Dear colleague,

For your SiGe/Si multilayer, the best $\mathrm{O_2^+}$ impact energy is a compromise. Atomic mixing broadens the profile more as the energy rises, and in the model below roughness broadens it more as the energy falls. If the two widths are $AE^p$ and $BE^{-q}$, with $A,B,p,q>0$, their quadrature sum is least at

$$E_*=\left(\frac{qB^2}{pA^2}\right)^{1/(2p+2q)},$$

where the mixing and roughness variances stand in the ratio $q:p$. The five problems below build this result and turn two illustrative contrast readings into an energy setting.

**Conventions.** $E$ is the kinetic energy of the whole $\mathrm{O_2^+}$ ion on arrival. The oblique angle of incidence is the same at all energies, and $A$ and $B$ belong to that angle. Every width is a standard deviation in depth. The roughness is taken as constant over the depth window analysed.

## Problem 1. Why do the widths add in quadrature?

A Ge atom starts at depth $z_0$ and is recorded at depth $z=z_0+m+r$. Here $m$ is the displacement due to mixing, and $r$ is the difference between the mean eroded depth and the local one. Take $m$ and $r$ as independent, with finite variances $\sigma_m^2$ and $\sigma_r^2$, and shift the depth scale so that both means vanish. Find the variance of $z-z_0$. Then find what happens to a sinusoidal Ge profile of period $\Lambda$ if $m$ and $r$ are Gaussian.

**Solution.** Expand the square and average:

$$\langle(m+r)^2\rangle=\sigma_m^2+2\langle m\rangle\langle r\rangle+\sigma_r^2=\sigma_m^2+\sigma_r^2\equiv V.$$

Independence factorises the cross term, and the zero means remove it. This step needs no Gaussian shape.

If $m$ and $r$ are Gaussian, their sum is Gaussian with variance $V$. The recorded profile is the true one convolved with this distribution $g(u)$. For a true profile $\cos kz$ with $k=2\pi/\Lambda$, the part odd in $u$ integrates to zero, which leaves

$$\int_{-\infty}^{\infty}g(u)\cos k(z-u)\,du=e^{-k^2V/2}\cos kz.$$

The amplitude is therefore multiplied by the contrast transfer

$$T=\exp\!\left(-\frac{2\pi^2V}{\Lambda^2}\right).$$

$T$ falls as $V$ rises, so the energy of least variance is also the energy of greatest contrast, whatever the period.

## Problem 2. Where is the minimum?

Let $\sigma_m=AE^p$ and $\sigma_r=BE^{-q}$. Find the energy that minimises $V$, and show that there is one minimum over all $E>0$.

**Solution.** The variance is

$$V(E)=A^2E^{2p}+B^2E^{-2q},$$

and its derivative is

$$\frac{dV}{dE}=\frac{2}{E}\left(p\,\sigma_m^2-q\,\sigma_r^2\right).$$

As $E$ runs from zero to infinity, $p\sigma_m^2$ rises steadily from zero without bound, while $q\sigma_r^2$ falls steadily from infinity to zero. The bracket thus changes sign once, from negative to positive. That point is the global minimum. Setting the bracket to zero gives

$$pA^2E_*^{2p}=qB^2E_*^{-2q}\quad\Longrightarrow\quad E_*^{2p+2q}=\frac{qB^2}{pA^2},$$

which is the formula stated at the start. The square root is an increasing function, so the width $\sqrt V$ has its minimum at the same energy.

## Problem 3. How is the variance shared at the optimum?

Find the ratio of the two variances at $E_*$ and the least total variance $V_*$. Compare $E_*$ with the energy $E_\times$ at which the two widths are equal.

**Solution.** The condition $p\sigma_m^2=q\sigma_r^2$ reads

$$\frac{\sigma_m^2}{\sigma_r^2}=\frac{q}{p}.$$

Mixing thus holds the fraction $q/(p+q)$ of the variance, and roughness holds $p/(p+q)$. The contribution with the smaller exponent has the larger share.

For the total, let $t=\sigma_m^2/q=\sigma_r^2/p$, so that $V_*=(p+q)t$. In the product $t^{p+q}=(\sigma_m^2/q)^q(\sigma_r^2/p)^p$ the powers of energy cancel, since $2pq-2pq=0$. Hence

$$V_*=(p+q)\left(\frac{A^2}{q}\right)^{q/(p+q)}\left(\frac{B^2}{p}\right)^{p/(p+q)}.$$

Equal widths occur at $E_\times=(B/A)^{1/(p+q)}$, so

$$\frac{E_*}{E_\times}=\left(\frac{q}{p}\right)^{1/(2p+2q)}.$$

The crossing of the two curves is the optimum if and only if $p=q$. For $q>p$ the optimum lies above the crossing.

## Problem 4. What does a wrong energy cost?

Express $V(E)/V_*$ through $\rho=E/E_*$. For $q>p$, decide whether it is worse to be too low or too high by the same factor.

**Solution.** At $E_*$ the shares are $q/(p+q)$ and $p/(p+q)$. Away from it they scale as $\rho^{2p}$ and $\rho^{-2q}$:

$$\frac{V(E)}{V_*}=\frac{q\,\rho^{2p}+p\,\rho^{-2q}}{p+q}.$$

With $y=\ln\rho$, the expansion about $y=0$ is $1+2pq\,y^2+O(y^3)$. The linear term is absent, as it must be at a minimum.

To compare the two sides, take $y>0$ and subtract the value at $-y$ from the value at $y$:

$$\frac{V(y)-V(-y)}{V_*}=\frac{4pq\,y}{p+q}\left[\frac{\sinh 2py}{2py}-\frac{\sinh 2qy}{2qy}\right].$$

The power series of $\sinh(w)/w$ has positive coefficients, so this function increases for $w>0$. For $q>p$ the bracket is negative, and the error towards low energy costs more.

## Problem 5. Which energy suits the SiGe/Si multilayer?

Your multilayer has a period of $\Lambda=$ 10 nm. Consider illustrative readings of the contrast transfer: $T_1=$ 0.45 at $E_1=$ 500 eV and $T_2=$ 0.35 at $E_2=$ 2000 eV. Here $T$ is the first Fourier amplitude of the Ge signal divided by its mean over whole periods, relative to the same quotient for the known true profile. A constant detection sensitivity multiplies both the amplitude and the mean, so it cancels in the quotient. Because convolution preserves the mean, $T$ is the contrast transfer of Problem 1.

Assume exponents $p=$ 0.5 and $q=$ 1. Assume also a uniform erosion rate through both materials, a Ge signal proportional to Ge content, Gaussian responses, and power laws that hold at every energy used here. Find the optimum energy and its contrast.

**Solution.** First invert the contrast formula of Problem 1:

$$V_i=\frac{\Lambda^2}{2\pi^2}\ln\frac{1}{T_i}.$$

The total widths are $\sqrt{V_1}=$ 2.01 nm and $\sqrt{V_2}=$ 2.31 nm.

Next, separate mixing from roughness. Let $E_0=$ 1000 eV be a reference energy and $\varepsilon=E/E_0$. Write $\sigma_m=a\varepsilon^p$ and $\sigma_r=b\varepsilon^{-q}$, so that $A=aE_0^{-p}$ and $B=bE_0^{q}$. Both $a$ and $b$ are then lengths, and the two readings give linear equations for their squares:

$$a^2\varepsilon_i^{2p}+b^2\varepsilon_i^{-2q}=V_i,\qquad i=1,2.$$

Their solution is

$$a^2=\frac{V_2\varepsilon_1^{-2q}-V_1\varepsilon_2^{-2q}}{\Delta},\qquad b^2=\frac{V_1\varepsilon_2^{2p}-V_2\varepsilon_1^{2p}}{\Delta},$$

$$\Delta=\varepsilon_2^{2p}\varepsilon_1^{-2q}-\varepsilon_1^{2p}\varepsilon_2^{-2q}.$$

For $E_2>E_1$ the determinant $\Delta$ is positive. Both numerators must be positive too, or the readings contradict the model. Here they are, and $a=$ 1.60 nm and $b=$ 0.830 nm.

In these variables the optimum of Problem 2 becomes

$$E_*=E_0\left(\frac{q\,b^2}{p\,a^2}\right)^{1/(2p+2q)}=\text{812 eV}.$$

It lies between the energies of the two illustrative readings. There the mixing width is 1.45 nm and the roughness width is 1.02 nm. Their variances have the ratio 2.0, which is $q/p$.

The total width is least at a higher energy than the one at which the mixing and roughness widths cross. All three widths are plotted against impact energy for $p=$ 0.5 and $q=$ 1, with the values of $a$ and $b$ found above. The total curve passes through the widths from both readings, since these were used to fix $a$ and $b$.

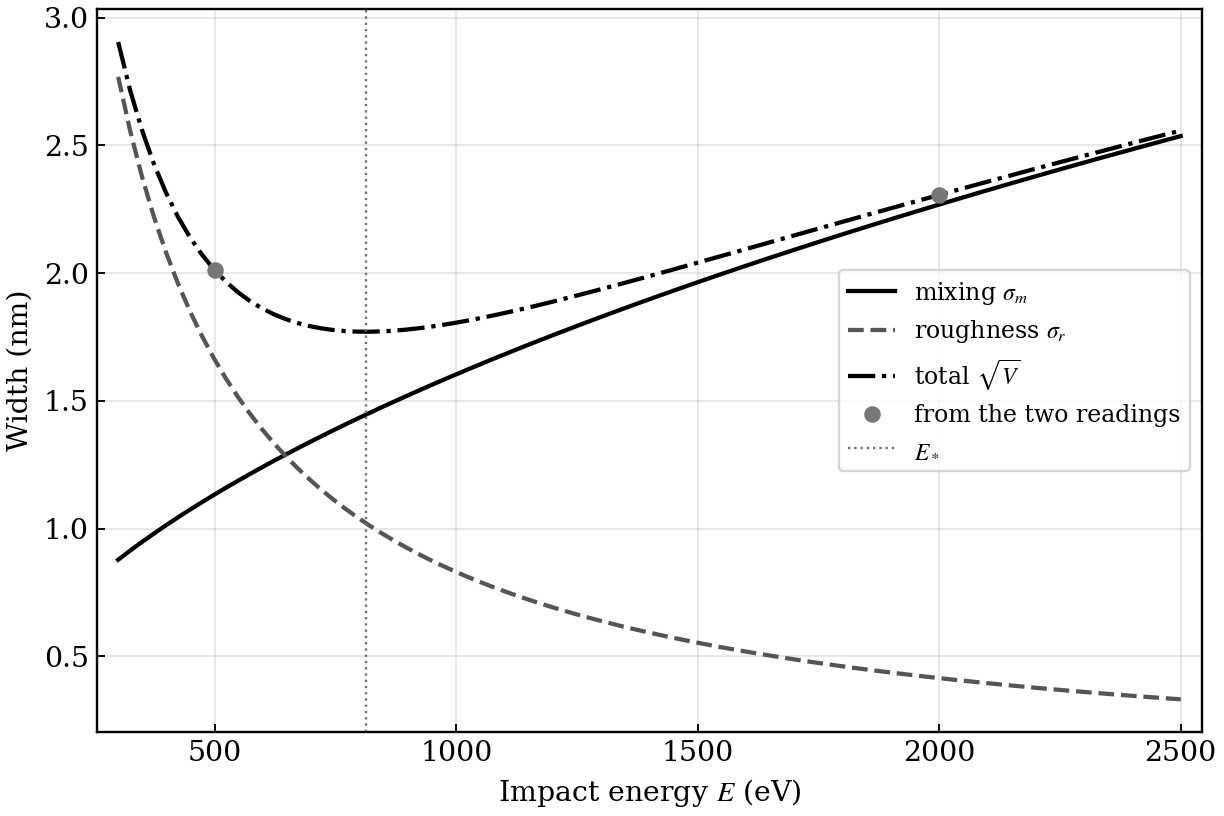

Problem 4 gives the contrast at any other energy as $T=T_*^{V/V_*}$, where $T_*$ is the contrast at the optimum:

| Setting | Energy (eV) | Total width (nm) | Contrast transfer |
|---|---:|---:|---:|
| $E_*/2$ | 406 | 2.29 | 0.356 |
| $E_*$ | 812 | 1.77 | 0.539 |
| $2E_*$ | 1620 | 2.11 | 0.416 |

The optimum contrast exceeds both of the original readings. Halving the energy costs more contrast than doubling it, as Problem 4 requires for $q>p$. Under the stated assumptions, set the impact energy to 812 eV and keep the angle at which the two readings were taken.